Dear colleague,

When the metal and the silicon of a multilayer mirror react, the period changes by the thickness of compound that appears minus the thicknesses of the elements that disappear, and the reflectance peak moves with the period. I derive both changes here, so that you can convert a thickness of silicide into a wavelength shift, or a measured shift into a thickness. The change of period follows from counting atoms. The shift of the peak needs a model of the optical response as well, and that model gives the factor by which the relative shift differs from the relative change of period.

\subsection*{Conventions and premises}

I write M for the metal, which is Mo in a Mo/Si mirror and Sc in a Sc/Si mirror, and $\mathrm{MSi}_x$ for the compound. The molar volumes $V_{\mathrm M}$ and $V_{\mathrm{Si}}$ refer to a mole of atoms, and $V_c$ refers to a mole of formula units $\mathrm{MSi}_x$, each with one metal atom and $x$ silicon atoms. A compound written $\mathrm{M_5Si_3}$ therefore enters with $x=3/5$ and with one fifth of the volume of a mole of $\mathrm{M_5Si_3}$. A subscript 0 marks the mirror before the reaction, and $\Delta$ means the value after the reaction minus the value before it. The wavelength $\lambda$ is the vacuum wavelength, $k=2\pi/\lambda$, and fields vary in time as $e^{-i\omega t}$. My premises are the following.

\begin{enumerate}
\item The mirror is a periodic stack of flat, laterally uniform layers with sharp boundaries, and all periods react alike. Before the reaction a period consists of a metal layer and a silicon layer, so that its thickness is $\Lambda_0=d_{\mathrm M,0}+d_{\mathrm{Si},0}$.
\item The substrate holds the area of the stack fixed, and the number of atoms of each kind in a period does not change.
\item A single compound of fixed $x$ forms. Each of the three phases fills its layers without voids and keeps a constant molar volume, which is the one it has in the film. The thickness $t$ is the total thickness of compound in one period, summed over both interfaces.
\item The layers are isotropic and nonmagnetic. The real part of the relative permittivity is additive in the atoms, and the contribution of an atom does not depend on the phase in which it sits. The imaginary part $\varepsilon''>0$ is the same in all layers.
\item Light falls at normal incidence on a semi-infinite stack, and the peak is the first-order Bragg peak in the two-wave approximation specified below. The reflectance is that of the periodic structure, without the reflection from the step in mean permittivity at the outer surface.
\end{enumerate}

The result for the period uses premises 1 to 3, and the result for the peak uses all five.

\subsection*{The change of period}

Consider a unit area of one period. A thickness $t$ of compound has the volume $t$ per unit area and so contains $t/V_c$ moles of formula units. To make them, the reaction takes $t/V_c$ moles of metal atoms and $xt/V_c$ moles of silicon atoms, and by premise 2 these come from the elemental layers of the same period. Multiplying each amount by its molar volume gives the volume removed per unit area. Since the area is fixed, that volume is a loss of thickness, and the remaining layers have
\begin{equation}
d_{\mathrm M}=d_{\mathrm M,0}-\frac{V_{\mathrm M}}{V_c}\,t,
\qquad
d_{\mathrm{Si}}=d_{\mathrm{Si},0}-\frac{xV_{\mathrm{Si}}}{V_c}\,t .
\label{eq:layers}
\end{equation}
The new period is $\Lambda=d_{\mathrm M}+d_{\mathrm{Si}}+t$. Inserting Eq.~\eqref{eq:layers} and subtracting $\Lambda_0$ gives the first result,
\begin{equation}
\Delta\Lambda=-\eta\,t,
\qquad
\eta=\frac{V_{\mathrm M}+xV_{\mathrm{Si}}}{V_c}-1 .
\label{eq:period}
\end{equation}
The period contracts if the compound occupies less volume than the elements from which it forms, for then $\eta>0$, and it expands in the opposite case. No expansion in $t$ was made, so Eq.~\eqref{eq:period} holds as long as neither thickness in Eq.~\eqref{eq:layers} is negative:
\begin{equation}
0\le t\le t_{\max}=V_c\,\min\!\left(\frac{d_{\mathrm M,0}}{V_{\mathrm M}},\,
\frac{d_{\mathrm{Si},0}}{xV_{\mathrm{Si}}}\right).
\label{eq:range}
\end{equation}

Three consequences bear on your measurements. First, the division of $t$ between the two interfaces does not appear, so the period cannot tell you at which interface the compound grew. Second, the relation is linear: if your mirror already contains a thickness $t_1$ of the same compound, growth to $t_2$ changes its period by $-\eta(t_2-t_1)$. Third, differentiation of $\eta$ at fixed elemental volumes gives
\begin{equation}
\frac{\partial\ln|\eta|}{\partial\ln V_c}=-\frac{1+\eta}{\eta},
\label{eq:sens}
\end{equation}
so that for $\eta>0$ a small relative error in $V_c$ reappears in $\eta$ magnified by $(1+\eta)/\eta$.

\subsection*{The mean permittivity}

I write the permittivity of layer $j$ as $\varepsilon_j=1-\chi_j+i\varepsilon''$, so that $\chi_j$ is the amount by which its real part falls short of 1. Premise 4 assigns to each kind of atom a real scattering factor $f(\lambda)$, which I normalise by
\begin{equation}
\chi_{\mathrm M}=C\,\frac{f_{\mathrm M}}{V_{\mathrm M}},\qquad
\chi_{\mathrm{Si}}=C\,\frac{f_{\mathrm{Si}}}{V_{\mathrm{Si}}},\qquad
\chi_c=C\,\frac{f_{\mathrm M}+xf_{\mathrm{Si}}}{V_c},\qquad
C=\frac{r_eN_A\lambda^2}{\pi}.
\label{eq:chi}
\end{equation}
Here $r_e$ is the classical electron radius and $N_A$ is the Avogadro constant. With this normalisation an atom that responds as $f$ free electrons gives $\chi=\omega_p^2/\omega^2$, where $\omega_p$ is the plasma frequency of those electrons.

Now form the sum of $\chi_j$ times thickness over one period, using Eq.~\eqref{eq:layers}:
\begin{equation}
\begin{split}
S&=\chi_{\mathrm M}d_{\mathrm M}+\chi_{\mathrm{Si}}d_{\mathrm{Si}}+\chi_c\,t\\
&=C\left[f_{\mathrm M}\left(\frac{d_{\mathrm M,0}}{V_{\mathrm M}}-\frac{t}{V_c}\right)
+f_{\mathrm{Si}}\left(\frac{d_{\mathrm{Si},0}}{V_{\mathrm{Si}}}-\frac{xt}{V_c}\right)
+(f_{\mathrm M}+xf_{\mathrm{Si}})\frac{t}{V_c}\right].
\end{split}
\label{eq:sum}
\end{equation}
The terms in $t$ cancel, because every atom that leaves an elemental layer reappears in the compound with the same scattering factor. What remains is a length that depends on the wavelength but not on the progress of the reaction:
\begin{equation}
S(\lambda)=\frac{r_eN_A\lambda^2}{\pi}
\left(f_{\mathrm M}\frac{d_{\mathrm M,0}}{V_{\mathrm M}}
+f_{\mathrm{Si}}\frac{d_{\mathrm{Si},0}}{V_{\mathrm{Si}}}\right).
\label{eq:S}
\end{equation}
The real part of the permittivity, averaged over a period, is therefore
\begin{equation}
\bar\varepsilon=1-\bar\chi,\qquad \bar\chi=\frac{S(\lambda)}{\Lambda}.
\label{eq:mean}
\end{equation}
At a fixed wavelength the reaction changes $\bar\varepsilon$ through $\Lambda$, by packing the same atoms into a different thickness. I take $\bar\varepsilon>0$, so that waves propagate in the averaged medium.

\subsection*{The position of the peak}

Let $z$ be the depth below the top of the stack and let $g=\pi/\Lambda$. At normal incidence Maxwell's equations reduce to a scalar equation for the electric field $E(z)$, in which I expand the periodic permittivity in a Fourier series:
\begin{equation}
\frac{d^2E}{dz^2}+k^2\varepsilon(z)E=0,\qquad
\varepsilon(z)=\bar\varepsilon+i\varepsilon''+\sum_{m\ne0}\varepsilon_m e^{2imgz}.
\label{eq:wave}
\end{equation}
Since the absorption is uniform, the modulated part is real and $\varepsilon_{-m}=\varepsilon_m^*$. I take $\varepsilon_1\ne0$. This coefficient and its conjugate couple the waves $e^{igz}$ and $e^{-igz}$, so I write
\begin{equation}
E=A(z)\,e^{igz}+B(z)\,e^{-igz}
\label{eq:ansatz}
\end{equation}
and define a detuning $u$, an absorption rate $\mu$ and a coupling $\kappa$, all of them inverse lengths:
\begin{equation}
u=\frac{k^2\bar\varepsilon-g^2}{2g},\qquad
\mu=\frac{k^2\varepsilon''}{2g},\qquad
\kappa=\frac{k^2\varepsilon_1}{2g}.
\label{eq:rates}
\end{equation}
The two-wave approximation of premise 5 takes $|u|$, $\mu$ and $|\kappa|$ to be small compared with $g$. It drops the second derivatives of $A$ and $B$ and all harmonics other than $e^{\pm igz}$, and it holds $\mu$ and $|\kappa|$ constant while the wavelength is scanned across the peak.

Insert Eq.~\eqref{eq:ansatz} into Eq.~\eqref{eq:wave} and put $w=u+i\mu$. With a prime for $d/dz$, the coefficient of $e^{igz}$ is $2igA'+2g(wA+\kappa B)$, and that of $e^{-igz}$ is $-2igB'+2g(wB+\kappa^*A)$. Setting each to zero gives
\begin{equation}
A'=i\,(wA+\kappa B),\qquad B'=-i\,(wB+\kappa^*A).
\label{eq:coupled}
\end{equation}
The coefficients are constant, so I seek a solution with $A$ and $B$ both proportional to $e^{isz}$. Their ratio $r=B/A$ is then the reflection amplitude, and the reflectance is $R=|r|^2$. The two equations become $s=w+\kappa r$ and $sr=-(wr+\kappa^*)$, and eliminating $s$ leaves
\begin{equation}
\kappa r+\frac{\kappa^*}{r}=-2w .
\label{eq:quadratic}
\end{equation}
Any nonzero complex $r$ can be written as $r=-(|\kappa|/\kappa)\,e^{-(a+ib)}$ with real $a$ and $b$. In these variables $R=e^{-2a}$, Eq.~\eqref{eq:quadratic} reads $w=|\kappa|\cosh(a+ib)$, and $s=|\kappa|\sinh(a+ib)$. Separating real and imaginary parts gives
\begin{equation}
u=|\kappa|\cosh a\cos b,\qquad
\mu=|\kappa|\sinh a\sin b,\qquad
\operatorname{Im}s=|\kappa|\cosh a\sin b .
\label{eq:parts}
\end{equation}
In a semi-infinite stack the field must decay with depth, which requires $\operatorname{Im}s>0$ and hence $\sin b>0$. Because $\mu$ is positive, it follows that $a>0$ and $R<1$. Eliminating $b$ by $\cos^2b+\sin^2b=1$, I obtain
\begin{equation}
\frac{u^2}{\cosh^2a}+\frac{\mu^2}{\sinh^2a}=|\kappa|^2 .
\label{eq:ellipse}
\end{equation}
The left side increases with $u^2$ and decreases with $a$, while the right side is fixed. Thus $a$ increases with $u^2$, and the reflectance is greatest at $u=0$, where $\sinh a=\mu/|\kappa|$. By Eq.~\eqref{eq:rates} the condition $u=0$ is $k^2\bar\varepsilon=g^2$, so the wavelength of the peak satisfies
\begin{equation}
\lambda=2\Lambda\sqrt{\bar\varepsilon},
\qquad\text{or}\qquad
\frac{\lambda^2}{4}=\Lambda^2-\Lambda\,S(\lambda).
\label{eq:bragg}
\end{equation}
This is Bragg's law with refraction, and from here on $\lambda$ denotes its solution unless I say otherwise. The arrangement of the compound within the period enters through $\kappa$, and the absorption enters through $\mu$. Under my premises these two quantities set the height of the peak and leave its position unchanged.

\subsection*{The shift of the peak}

To describe the dispersion I introduce, for $S\ne0$, the logarithmic slope
\begin{equation}
p=\frac{d\ln S}{d\ln\lambda}.
\label{eq:p}
\end{equation}
When both the period and the wavelength change, Eq.~\eqref{eq:mean} gives $d\bar\varepsilon=\bar\chi\,d\ln\Lambda-p\bar\chi\,d\ln\lambda$. The logarithmic differential of $\lambda^2=4\Lambda^2\bar\varepsilon$ is then
\begin{equation}
2\,d\ln\lambda=2\,d\ln\Lambda
+\frac{\bar\chi}{\bar\varepsilon}\,d\ln\Lambda
-\frac{p\bar\chi}{\bar\varepsilon}\,d\ln\lambda .
\label{eq:differential}
\end{equation}
The first term on the right is the change of geometrical path, the second is the change of mean density, and the third is the change of optical constants as the peak moves. Multiply by $\bar\varepsilon=1-\bar\chi$ and collect terms to find
\begin{equation}
\bigl[2+(p-2)\bar\chi\bigr]\,d\ln\lambda=(2-\bar\chi)\,d\ln\Lambda .
\label{eq:collected}
\end{equation}
The bracket equals $2nn_g$, where $n=\sqrt{\bar\varepsilon}$ is the mean refractive index and $n_g=n-\lambda\,\partial n/\partial\lambda$ is the group index at fixed period. I take $n_g>0$, and the implicit function theorem then makes the peak wavelength a smooth function of the period. Combining Eq.~\eqref{eq:collected} with Eq.~\eqref{eq:period} gives the second result, to first order in $\eta t/\Lambda_0$:
\begin{equation}
\frac{\Delta\lambda}{\lambda_0}=K\,\frac{\Delta\Lambda}{\Lambda_0}
=-K\,\frac{t}{\Lambda_0}\left[\frac{V_{\mathrm M}+xV_{\mathrm{Si}}}{V_c}-1\right],
\qquad
K=\frac{2-\bar\chi}{2+(p-2)\bar\chi},
\label{eq:shift}
\end{equation}
with $\bar\chi$ and $p$ evaluated for the unreacted mirror at its peak wavelength $\lambda_0$.

Both the numerator and the denominator of $K$ are positive, so a contraction moves the peak to shorter wavelengths. The departure of $K$ from unity is
\begin{equation}
K-1=\frac{(1-p)\,\bar\chi}{2+(p-2)\bar\chi}.
\label{eq:departure}
\end{equation}
If $|(p-2)\bar\chi|\le1$, the denominator is at least 1, and $|K-1|\le|(1-p)\bar\chi|$. The peak therefore shifts by nearly the same relative amount as the period when both the refraction $|\bar\chi|$ and the dispersion $|p\bar\chi|$ are small compared with 1. For $\bar\chi>0$ the relative shift is smaller in magnitude than the relative change of period if $p>1$, and larger if $p<1$.

To obtain $t$ from a measured peak you need no linearisation. Equation~\eqref{eq:bragg} is a quadratic in $\Lambda$ whose roots have the product $-\lambda^2/4$, so one root is positive. Taking that root and using Eq.~\eqref{eq:period}, I find for $\eta\ne0$
\begin{equation}
t=\frac{1}{\eta}\left[\Lambda_0-\frac{S(\lambda)+\sqrt{S(\lambda)^2+\lambda^2}}{2}\right].
\label{eq:inverse}
\end{equation}

\subsection*{Constant scattering factors}

If the scattering factors do not depend on wavelength, Eq.~\eqref{eq:S} has the form $S=\sigma\lambda^2$ with a constant $\sigma$, and $p=2$. Equation~\eqref{eq:bragg} becomes $\lambda^2(1+4\sigma\Lambda)=4\Lambda^2$, and with Eq.~\eqref{eq:shift} this yields
\begin{equation}
\lambda=\frac{2\Lambda}{\sqrt{1+4\sigma\Lambda}},\qquad
\Lambda=\Lambda_0-\eta t,\qquad
K=1-\frac{\bar\chi}{2}.
\label{eq:closed}
\end{equation}

For this case I can also locate the reflection band without the two-wave approximation, in the limit of vanishing absorption. As $\mu\to0$, Eq.~\eqref{eq:parts} gives $a=0$, and hence $R=1$, throughout the band $|u|\le|\kappa|$. Each product $k^2\chi_j$ is now independent of wavelength, so $\kappa$ is constant and $u$ is linear in $k^2$. The two-wave peak therefore lies midway in $k^2$ between the band edges, and this midpoint is the quantity to compare.

Within a lossless layer of thickness $d_j$ with $\chi_j<1$, Eq.~\eqref{eq:wave} is solved by a sine and a cosine of wavenumber $q_j=k\sqrt{1-\chi_j}$. The pair $(E,E')$, which is continuous at each boundary, is carried across the layer by the matrix
\begin{equation}
T_j=\begin{pmatrix}
\cos q_jd_j & q_j^{-1}\sin q_jd_j\\
-q_j\sin q_jd_j & \cos q_jd_j
\end{pmatrix}.
\label{eq:transfer}
\end{equation}
The ordered product $T$ of these matrices over one period has determinant 1, so its eigenvalues $\xi$ obey $\xi^2-\xi\operatorname{tr}T+1=0$. They are real and negative, with one of them describing a decaying wave that changes sign from period to period, when $\operatorname{tr}T<-2$. The edges $\lambda_-$ and $\lambda_+$ of the first-order band and its midpoint $\lambda_{\mathrm{mid}}$ thus follow from
\begin{equation}
\operatorname{tr}T(\lambda_\pm)=-2,\qquad
\frac{1}{\lambda_{\mathrm{mid}}^2}=\frac12\left(\frac{1}{\lambda_-^2}+\frac{1}{\lambda_+^2}\right).
\label{eq:edges}
\end{equation}

\subsection*{ScSi in a Sc/Si mirror for 40 nm}

Take a model Sc/Si mirror that peaks at $\lambda_0=40$~nm and in which $t=2$~nm of ScSi ($x=1$) forms per period, half of it at each interface. I assume the round molar volumes $V_{\mathrm{Sc}}=15$, $V_{\mathrm{Si}}=12$ and $V_c=22$~cm$^3$/mol. I also assume the wavelength-independent scattering factors $f_{\mathrm{Sc}}=1$ and $f_{\mathrm{Si}}=4$, and an initial scandium fraction $d_{\mathrm{Sc},0}/\Lambda_0=0.5$. Because these parameters are assumed, the numbers that follow belong to the model and not to the real materials.

At $\lambda_0$, Eq.~\eqref{eq:chi} gives $\chi_{\mathrm{Sc}}=0.0576$, $\chi_{\mathrm{Si}}=0.288$ and $\chi_c=0.196$. The unreacted mirror has $\bar\chi=0.173$, and Eq.~\eqref{eq:bragg} fixes its period at $\Lambda_0=21.99$~nm. The scandium would run out first, at $t_{\max}=16.1$~nm, so the chosen $t$ lies within the range of Eq.~\eqref{eq:range}.

By Eq.~\eqref{eq:layers} the reaction consumes 1.364~nm of scandium and 1.091~nm of silicon. The contraction coefficient is $\eta=0.227$, and by Eq.~\eqref{eq:sens} a small relative error in $V_c$ would enter it magnified 5.4 times. Equation~\eqref{eq:period} gives
\begin{equation}
\Delta\Lambda=-0.455\ \text{nm},\qquad
\frac{\Delta\Lambda}{\Lambda_0}=-2.07\,\% .
\label{eq:numperiod}
\end{equation}
With $p=2$ the optical factor is $K=0.914$, whereas the same $\bar\chi$ combined with a slope $p=0$ or $p=4$ would give $K=1.10$ or $K=0.779$. For the model's $p=2$, the first-order formula \eqref{eq:shift} moves the peak down by 0.755~nm. The closed form \eqref{eq:closed} puts the new peak at 39.24~nm, so that
\begin{equation}
\Delta\lambda=-0.757\ \text{nm},\qquad
\frac{\Delta\lambda}{\lambda_0}=-1.89\,\% .
\label{eq:numshift}
\end{equation}

Solving Eq.~\eqref{eq:edges} numerically for the two-layer period before the reaction gives band edges at 38.62 and 41.57~nm. For the four-layer period Sc/ScSi/Si/ScSi after the reaction they lie at 37.95 and 40.71~nm. The midpoint moves from 40.017 to 39.259~nm, a decrease of 0.759~nm, which agrees with Eq.~\eqref{eq:numshift} to within one per cent.

If you read the shift in Eq.~\eqref{eq:numshift} as an equal relative change of period, you would infer 1.83~nm of ScSi per period, too little by 8.5\,\%. Equation~\eqref{eq:inverse}, which includes the refraction, returns the 2~nm that formed.

The peak moves almost linearly with the thickness of ScSi until the scandium is nearly used up, as the plot of $\Delta\lambda$ against $t$ shows for the model mirror with $\lambda_0=40$~nm, $\eta=0.227$ and $p=2$. The first-order formula \eqref{eq:shift}, with $K=0.914$, stays close to the closed form \eqref{eq:closed} over this whole range. The line for an equal relative shift, $K=1$, falls more steeply than either, so any shift you read from it gives too little compound.

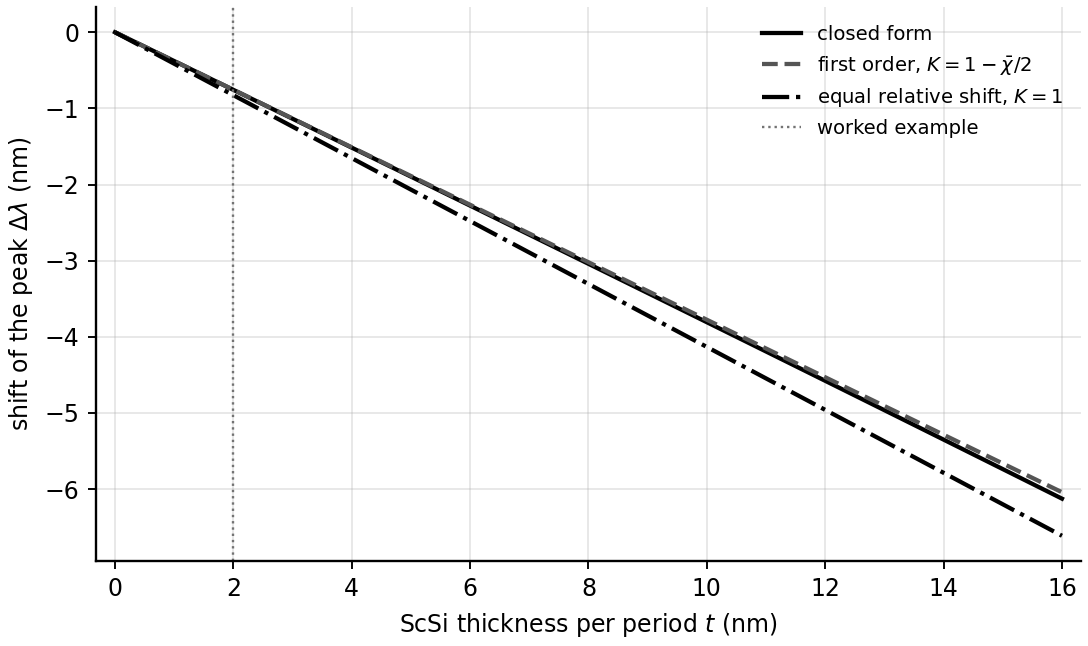

